# Appendix: One-dimensional power gain length of an EUV free-electron laser

For a cold beam at resonance the power of the growing wave rises as $e^{z/L_g}$ with

$$L_g=\frac{\lambda_u}{4\pi\sqrt3\,\rho}.$$

Here $\lambda_u=2\pi/k_u$ is the undulator period and $\rho$ the Pierce parameter. Two derivations follow, one from electron phases in the laboratory frame and one from a fluid dispersion relation in the frame of the beam.

## Conventions

SI units are used. The electron has charge $-e$ and mass $m$. Transverse vectors are written as complex numbers, $x$ component plus $i$ times $y$ component, and the vector potential is scaled as $a_\perp=eA_\perp/(mc)$. A helical undulator and a circularly polarised wave of frequency $\omega=ck$ give

$$a_\perp=K e^{-ik_uz}+a\,e^{i(kz-\omega t)},\qquad |a_\perp|^2=K^2+|a|^2+K\left(a\,e^{i\theta}+\text{c.c.}\right),$$

with real $K$ and $\theta=(k+k_u)z-\omega t$. The fields do not depend on $x$ and $y$, so the transverse canonical momentum is conserved. For an electron that enters with none, the transverse velocity is $v_\perp=ca_\perp/\gamma$.

Let $n_0$ be the mean electron density in the laboratory, $\omega_p^2=e^2n_0/(\varepsilon_0m)$ and $M=\sqrt{1+K^2}$. The Pierce parameter is defined by

$$\rho^3=\frac{K^2\omega_p^2}{16\,c^2k_u^2\gamma_r^3},\qquad \gamma_r^2=\frac{kM^2}{2k_u}.$$

The second relation is the resonance condition for $\gamma_r\gg M$. Space charge is left out of both derivations, and its effect is calculated at the end.

## Derivation 1: electron phases in the laboratory frame

**Electron equations.** The energy $\gamma mc^2$ changes through the explicit time dependence of $|a_\perp|^2$, so $d\gamma/dt=(1/2\gamma)\,\partial_t|a_\perp|^2$. To first order in $a$, and with $dz\simeq c\,dt$, the relative energy deviation $\eta=(\gamma-\gamma_r)/\gamma_r$ obeys

$$\frac{d\eta}{dz}=-\frac{kK}{2\gamma_r^2}\left(i\,a\,e^{i\theta}+\text{c.c.}\right).$$

The longitudinal velocity satisfies $c/v_z\simeq1+M^2/(2\gamma^2)$. Hence $d\theta/dz=k_u-kM^2/(2\gamma^2)$, which vanishes at $\gamma_r$. Expansion about $\gamma_r$ gives

$$\frac{d\theta}{dz}=2k_u\eta.$$

**Wave equation.** The transverse current is $-en\,ca_\perp/\gamma$, so

$$\left(\partial_z^2-\frac1{c^2}\partial_t^2\right)a_\perp=\frac{\omega_p^2}{c^2}\,\frac{n}{n_0}\,\frac{a_\perp}{\gamma}.$$

The density contains the component $n_0b\,e^{i\theta}$, where $b=\langle e^{-i\theta}\rangle$ is an average over electrons. Multiplied by the undulator term $Ke^{-ik_uz}$, this component drives the wave $e^{i(kz-\omega t)}$. For a stationary amplitude $a(z)$ that changes little over one wavelength,

$$\frac{da}{dz}=-i\,\frac{\omega_p^2K}{2kc^2\gamma_r}\,b.$$

**Linear system.** The beam enters with $\eta=0$ and phases spread uniformly. Let $P=\langle\eta\,e^{-i\theta}\rangle$. Differentiation of $b$ gives the first equation below. In $dP/dz$ the term with $\eta^2$ is of second order, and the complex-conjugate term averages to zero at first order because $\langle e^{-2i\theta}\rangle=0$ in the unperturbed beam:

$$\frac{db}{dz}=-2ik_uP,\qquad \frac{dP}{dz}=-i\,\frac{kK}{2\gamma_r^2}\,a.$$

Together they give $d^2b/dz^2=-(k_ukK/\gamma_r^2)\,a$. Two further derivatives of the field equation then yield

$$\frac{d^3a}{dz^3}=i\,\frac{\omega_p^2K^2k_u}{2c^2\gamma_r^3}\,a=i\,(2k_u\rho)^3a.$$

**Growth.** With $\bar z=2k_u\rho z$ and $a\propto e^{\Lambda\bar z}$,

$$\Lambda^3=i,\qquad \Lambda=\frac{\sqrt3+i}{2},\quad\frac{-\sqrt3+i}{2},\quad -i.$$

The first root grows. Power is proportional to $|a|^2$, so its growth rate is twice that of the amplitude:

$$\frac1{L_g}=2\cdot\frac{\sqrt3}{2}\cdot2k_u\rho=2\sqrt3\,k_u\rho=\frac{4\pi\sqrt3\,\rho}{\lambda_u}.$$

**Start from a seed.** For $a(0)=a_0$ and $b(0)=P(0)=0$, repeated integration of the third-order equation gives

$$a(\bar z)=a_0\sum_{n=0}^{\infty}\frac{i^n\bar z^{3n}}{(3n)!}=\frac{a_0}{3}\sum_{j=1}^{3}e^{\Lambda_j\bar z}.$$

At large $\bar z$ within the linear regime, the power therefore approaches $\tfrac19e^{z/L_g}$ times its initial value.

The scaled distance $\bar z$ is varied in the plot of the power relative to the seed, with $b(0)=P(0)=0$ held fixed; the growing mode alone is drawn for comparison. The full power stays close to its initial value up to about $\bar z=1$, then rises and settles onto the straight line whose slope is set by $L_g$.

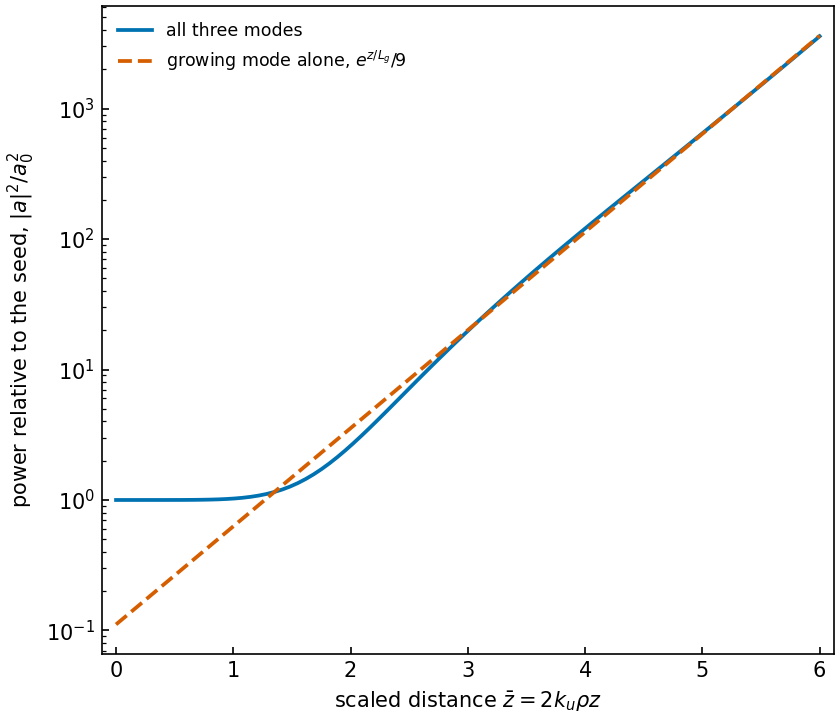

## Derivation 2: dispersion relation in the beam frame

**Transformation.** Let the frame move with the mean longitudinal velocity $v$ of the beam, for which $\gamma_z=\gamma_r/M$. Primes mark quantities in this frame. Transverse potentials and wave phases are unchanged by the transformation. At resonance $\omega=v(k+k_u)$, so the beat phase $\theta$ has zero frequency there: it is a static grating. For $\gamma_z\gg1$ its wave number $q$ and the frequency $\omega'$ of the radiation are

$$q=\frac{k+k_u}{\gamma_z}\simeq2\gamma_zk_u,\qquad \omega'\simeq\frac{\omega}{2\gamma_z}\simeq\gamma_zck_u.$$

The mean density is $n_0/\gamma_z$.

**Force on the fluid.** An electron has the energy $mc^2\sqrt{1+|a_\perp|^2+(p_z'/mc)^2}$. For slow longitudinal motion and to first order in $a$ this becomes

$$Mmc^2+\frac{p_z'^2}{2Mm}+U,\qquad U=\frac{mc^2K}{2M}\left(a\,e^{i\theta}+\text{c.c.}\right).$$

The electrons thus move as particles of mass $Mm$ in the potential $U$.

**Density response.** Let all first-order amplitudes vary as $e^{i(\delta k'z'-\delta\omega't')}$ with $|\delta k'|\ll q$, and let $\nu e^{i\theta}$ be the relative density modulation. If $u$ is the amplitude of the fluid velocity, the momentum and continuity equations read

$$\delta\omega'\,Mm\,u=q\,\frac{mc^2K}{2M}\,a,\qquad \delta\omega'\,\nu=q\,u.$$

Elimination of $u$ gives

$$\delta\omega'^2\,\nu=\frac{q^2c^2K}{2M^2}\,a.$$

**Field response.** The modulated density scatters the undulator field into the radiation. The wave equation, expanded about $\omega'=ck'$, becomes

$$2\omega'(\delta\omega'-c\,\delta k')\,a=\frac{\omega_p^2K}{\gamma_zM}\,\nu=\frac{\omega_p^2K}{\gamma_r}\,\nu.$$

**Dispersion relation.** The product of the two responses is

$$(\delta\omega'-c\,\delta k')\,\delta\omega'^2=\frac{\omega_p^2K^2q^2c^2}{4\omega'\gamma_rM^2}=\frac{\omega_p^2K^2k_uc}{M^3}.$$

**Return to the laboratory.** A wave driven at fixed laboratory frequency has $\delta\omega=0$ and a complex $\delta k$. The Lorentz transformation gives $\delta\omega'=-\gamma_zv\,\delta k$ and $\delta k'=\gamma_z\delta k$. With $v\simeq c$ the left side becomes $-2\gamma_z^3c^3\delta k^3$, and since $M\gamma_z=\gamma_r$,

$$\delta k^3=-\frac{\omega_p^2K^2k_u}{2c^2\gamma_r^3}=-(2k_u\rho)^3.$$

The root $\delta k=2k_u\rho\,e^{-i\pi/3}$ has the negative imaginary part $-\sqrt3\,k_u\rho$. The amplitude $e^{i\delta k\,z}$ therefore grows at the rate $\sqrt3\,k_u\rho$ and the power at $2\sqrt3\,k_u\rho$. This again gives $L_g=\lambda_u/(4\pi\sqrt3\,\rho)$.

## Low-current bunches: the effect of space charge

In the beam frame the density modulation produces a longitudinal electric field. Poisson's equation adds a restoring force to the momentum equation, which replaces $\delta\omega'^2$ in the density response by $\delta\omega'^2-\omega_p^2/\gamma_r$. With $\delta k=2k_u\rho\,x$ the dispersion relation becomes

$$x(x^2-\sigma)=-1,\qquad \sigma=\frac{\omega_p^2/\gamma_r}{(2\gamma_zck_u\rho)^2}=\frac{4\rho(1+K^2)}{K^2}.$$

To first order in $\sigma$ the growing root is $x=x_0+\sigma/(3x_0)$ with $x_0=e^{-i\pi/3}$. Its growth rate is reduced by the factor $1-\sigma/3$, so the gain length is multiplied by $1+\sigma/3$. At fixed $K$, $k_u$ and $\gamma_r$, $\sigma$ is proportional to $\rho$ and hence to $n_0^{1/3}$. A lower current density thus weakens the space-charge correction while it lengthens $L_g$.

**Model source.** Take $\rho=$ 0.0005 and a wavelength of 13.5 nm, with an assumed undulator period of 20 mm, an assumed $K=$ 1 and an assumed beam cross-section of 0.05 mm².

| Quantity | Value |
|---|---|
| Resonant energy $\gamma_rmc^2$ | 622 MeV |
| Electron density $n_0$ | 1.01 × 10¹³ cm⁻³ |
| Current $en_0c$ times cross-section | 24.1 A |
| Power gain length $L_g$ | 1.84 m |
| $L_g$ from the seed series between $\bar z=12$ and $\bar z=14$ | 1.84 m |
| Space-charge parameter $\sigma$ | 0.00400 |
| Lengthening of $L_g$ by space charge | 0.13 % |

In the fifth row the power growth per unit $\bar z$ is half the logarithm of the ratio of $|a|^2$ at the two positions. For this model the space-charge correction stays below 1 %.

## What each route assumes

**Both routes** take a helical undulator, a beam and wave uniform across $x$ and $y$, a current uniform in time, no initial energy spread, a mean energy at resonance, $\gamma_r\gg M$ and a response linear in $a$. They also drop the scattering of the radiation by the mean density. That term changes the wave number by $\omega_p^2/(2kc^2\gamma_r)$, which is $2\rho^2(1+K^2)/K^2$ times $2k_u\rho$.

**Derivation 1** follows individual electrons and needs uniformly spread initial phases. It drops two terms:

- The direct effect of $a$ on $v_z$ in the phase equation. For the growing mode its ratio to $2k_u\eta$ is $|\Lambda|\rho=\rho$ in magnitude.
- The energy deviation in the factor $1/\gamma$ of the current. The equation for $db/dz$ gives $|P|=\rho|b|$, so this is also a relative correction of order $\rho$.

In return, this route fixes the amplitude with which a seed enters the growing mode.

**Derivation 2** treats the beam as a fluid with one velocity at each point and needs slow longitudinal motion in the beam frame. It assumes an exponential mode from the start, so it gives the growth rate without the coupling to a seed. Its expansions require $|\delta k'|\ll q$ and $|\delta\omega'|\ll\omega'$. For the growing mode these ratios are $\rho$ and $2\rho$, so the condition $\rho\ll1$ secures both.